Appendix: Activation energy from combined isochronal and isothermal anneals

Statement and conventions

Let n be the concentration of carbon vacancies in an implanted SiC layer, t the annealing time and T the absolute temperature. The vacancies are lost according to

dn/dt = −F(n) θ(T),  θ(T) = exp(−E/k_BT),  (1)

with one activation energy E > 0. The function F depends on n but not on T or t, and is the same for two samples that start at the same concentration n_0.

The first sample is annealed isochronally: step i lasts a time t_s at the constant temperature T_i and lowers the concentration from n_{i−1} to n_i < n_{i−1}. The second is held at the constant temperature T_a. It first reaches n_i at the time t_i, with t_0 = 0, and Δt_i = t_i − t_{i−1}. The concentration is taken not to change during heating, cooling and measurement. Then

ln(Δt_i/t_s) = E/(k_BT_a) − E/(k_BT_i),  (2)

and F does not appear. The two routes below place different conditions on F.

Route 1: separation of variables

Let N be the number of the last step, and let F be continuous and positive on the closed interval from n_N to n_0. Define

G(n) = ∫ dm/F(m), taken from m = n to m = n_0.

On this interval 1/F is continuous, so G is finite and dG/dn = −1/F(n). Along any anneal that obeys equation (1),

dG/dt = (dG/dn)(dn/dt) = [−1/F(n)] [−F(n) θ(T)] = θ(T).

At constant temperature G therefore grows linearly in time, at a rate that does not contain n. Integration over isochronal step i gives

G(n_i) − G(n_{i−1}) = t_s θ(T_i).

In the isothermal sample G grows at the positive rate θ(T_a). Since G is strictly decreasing in n, each n_i is reached at one finite time, and

G(n_i) − G(n_{i−1}) = Δt_i θ(T_a).

The left-hand sides are the same number, fixed by F and the two end concentrations. Hence

Δt_i/t_s = θ(T_i)/θ(T_a) = exp[E/(k_BT_a) − E/(k_BT_i)].

Both sides are positive, and the logarithm gives equation (2).

Route 2: rescaled time and uniqueness

This route does not integrate 1/F. It turns the isochronal trajectory into an isothermal one. Let F satisfy a Lipschitz condition,

|F(a) − F(b)| ≤ L |a − b|,

with a finite constant L on an interval that contains the concentrations of both runs.

Let u(t) be the concentration during isochronal step i, with u(0) = n_{i−1} and u(t_s) = n_i. Put

λ = θ(T_a)/θ(T_i),  v(t) = u(λt),  0 ≤ t ≤ t_s/λ.

The chain rule gives

dv/dt = −λ F(v) θ(T_i) = −F(v) θ(T_a).

Thus v obeys the isothermal equation, starts at n_{i−1} and arrives at n_i when t = t_s/λ.

Let w(t) be the concentration in the isothermal sample, with time counted from t_{i−1}. Then w(0) = n_{i−1}, and w obeys the same equation as v. For D = (v − w)²,

dD/dt = −2θ(T_a)(v − w)[F(v) − F(w)] ≤ 2Lθ(T_a) D.

It follows that D exp[−2Lθ(T_a)t] cannot increase. It starts at zero and is nonnegative, so D = 0 and w = v throughout the interval.

It remains to show that n_i is not reached earlier. Suppose F vanished at some value m taken by u. The constant m would then also solve the equation of step i. The estimate for D, applied forward and backward in time from the moment at which u = m, would make u constant. This contradicts n_i < n_{i−1}. So du/dt is continuous and never zero during the step, and u falls strictly. The same holds for v, which first reaches n_i at t_s/λ. Therefore

Δt_i = t_s/λ = t_s θ(T_i)/θ(T_a),

whose logarithm is equation (2). Since w(0) = n_0 for the first step, the argument applies to all steps in succession.

Reading the vacancy loss from capacitance transients

Equation (2) does not require n itself. Consider a model n-type layer with uniform donor concentration N_D and vacancy concentration n < N_D. In the depleted region each vacancy holds one electron just after the filling pulse and is neutral after releasing it. The space-charge density is then q(N_D − n) at the start of the transient and qN_D at its end, where q is the elementary charge.

For a uniform space-charge density ρ, permittivity ε and depletion width W, the band bending is ρW²/(2ε). The capacitance per area is ε/W. At fixed band bending it is proportional to √ρ, so the relative amplitude of the transient is

s = 1 − C(start)/C(end) = 1 − √(1 − n/N_D).

Thus n = N_D s(2 − s) and ds/dn = 1/[2N_D(1 − s)] > 0. With N_D unchanged by the anneals, equation (1) becomes

ds/dt = −Φ(s) θ(T),  Φ(s) = F(N_D s(2 − s))/[2N_D(1 − s)].

This has the form of equation (1), with the same E. The times at which the isothermal amplitude passes the isochronal values s_i therefore give the same Δt_i, without converting s to n.

Worked model

Take the loss law

F(n) = A n(1 + n/n_c)

with assumed parameters A = 2 × 10¹⁰ s⁻¹, E = 4 eV, n_0/N_D = 0.2 and n_c/N_D = 0.1. These values define a model layer; the energy recovered below belongs to that model. The steps last t_s = 600 s, and the isothermal sample is held at T_a = 1480 K.

Differentiation of ln[n/(n + n_c)] with this F gives −Aθ(T). At constant temperature, n/(n + n_c) therefore decays as exp[−Aθ(T)t]. This yields n_i and s_i after each isochronal step. The times t_i are then found as the roots of s(t) = s_i on the isothermal curve.

i | T_i (K) | n_i/N_D | s_i | Δt_i (s) | ln(Δt_i/t_s)
1 | 1400 | 0.1744 | 0.09136 | 99.96 | -1.792
2 | 1450 | 0.1207 | 0.06230 | 313.6 | -0.649
3 | 1500 | 0.05470 | 0.02773 | 911.5 | 0.418
4 | 1550 | 0.01214 | 0.006086 | 2473 | 1.416

By equation (2), ln(Δt_i/t_s) plotted against 1/T_i is a straight line of slope −E/k_B. The first and last steps give

E = k_B ln(Δt_4/Δt_1)/(1/T_1 − 1/T_4) = 4.00 eV,

which is the energy put into the model. The line crosses zero at 1480 K, the temperature of the isothermal anneal. This crossing is a second condition on the data: a line that crosses zero elsewhere contradicts at least one premise of equation (2).

All four points fall on the straight line of equation (2). The points are the tabulated ln(Δt_i/t_s), obtained from the times t_i of the worked model and plotted against 1000/T_i; the line is drawn for E = 4 eV and T_a = 1480 K. It passes through zero at 1000/T_a, where an isochronal step and its isothermal equivalent both last t_s = 600 s.

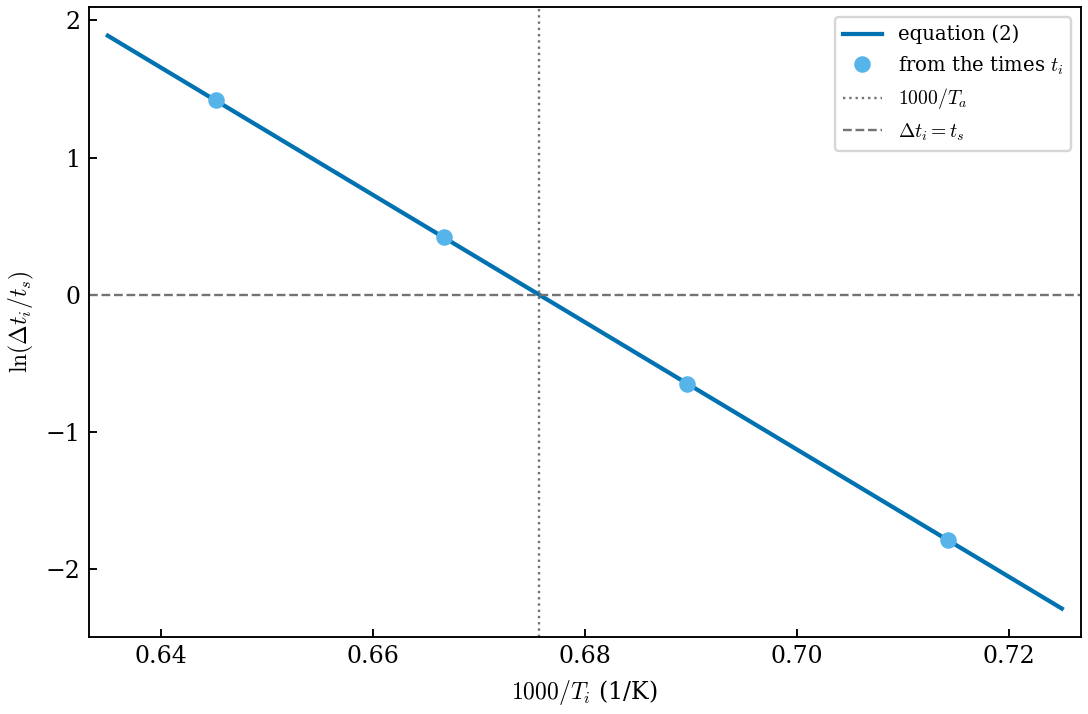

What each route assumes

Both routes assume equal starting states, constant temperature within each anneal, no change between anneals, and a rate that factors into a function of state and a function of temperature. The Arrhenius form enters when θ is written out. For a general positive factor g(T) in place of θ(T), both routes give Δt_i/t_s = g(T_i)/g(T_a). If g(T) = T^p exp(−E/k_BT), with p constant, then

ln(Δt_i/t_s) = E/(k_BT_a) − E/(k_BT_i) + p ln(T_i/T_a).

The local slope against 1/T_i, multiplied by −k_B, is then E + p k_BT_i instead of E.

Route 1 assumes that one variable n specifies the state and that F is continuous and positive over the concentrations covered. It needs no Lipschitz condition. For example, F(n) = A_1 + A_2√|n − m|, with positive constants A_1 and A_2 and with m inside the interval, is admitted. Its difference quotient at m is A_2/√|n − m| in magnitude, which is unbounded, so Route 2 does not cover it.

Route 2 assumes the Lipschitz condition. Positivity of F over each step then follows from the observed fall of n. For a single variable, its premises thus imply those of Route 1.

Route 2 also extends to several concentrations, such as those of vacancies and their reaction partners. Let n and F be vectors, let all rates share the factor θ(T), and let both samples start with the same full set of concentrations. With D = |v − w|² and the Lipschitz condition in vector form, the Cauchy–Schwarz inequality gives the same bound on dD/dt. The two trajectories again coincide after rescaling time by λ. If the measured concentration falls strictly along the trajectory, its values identify the intervals Δt_i, and equation (2) holds for them.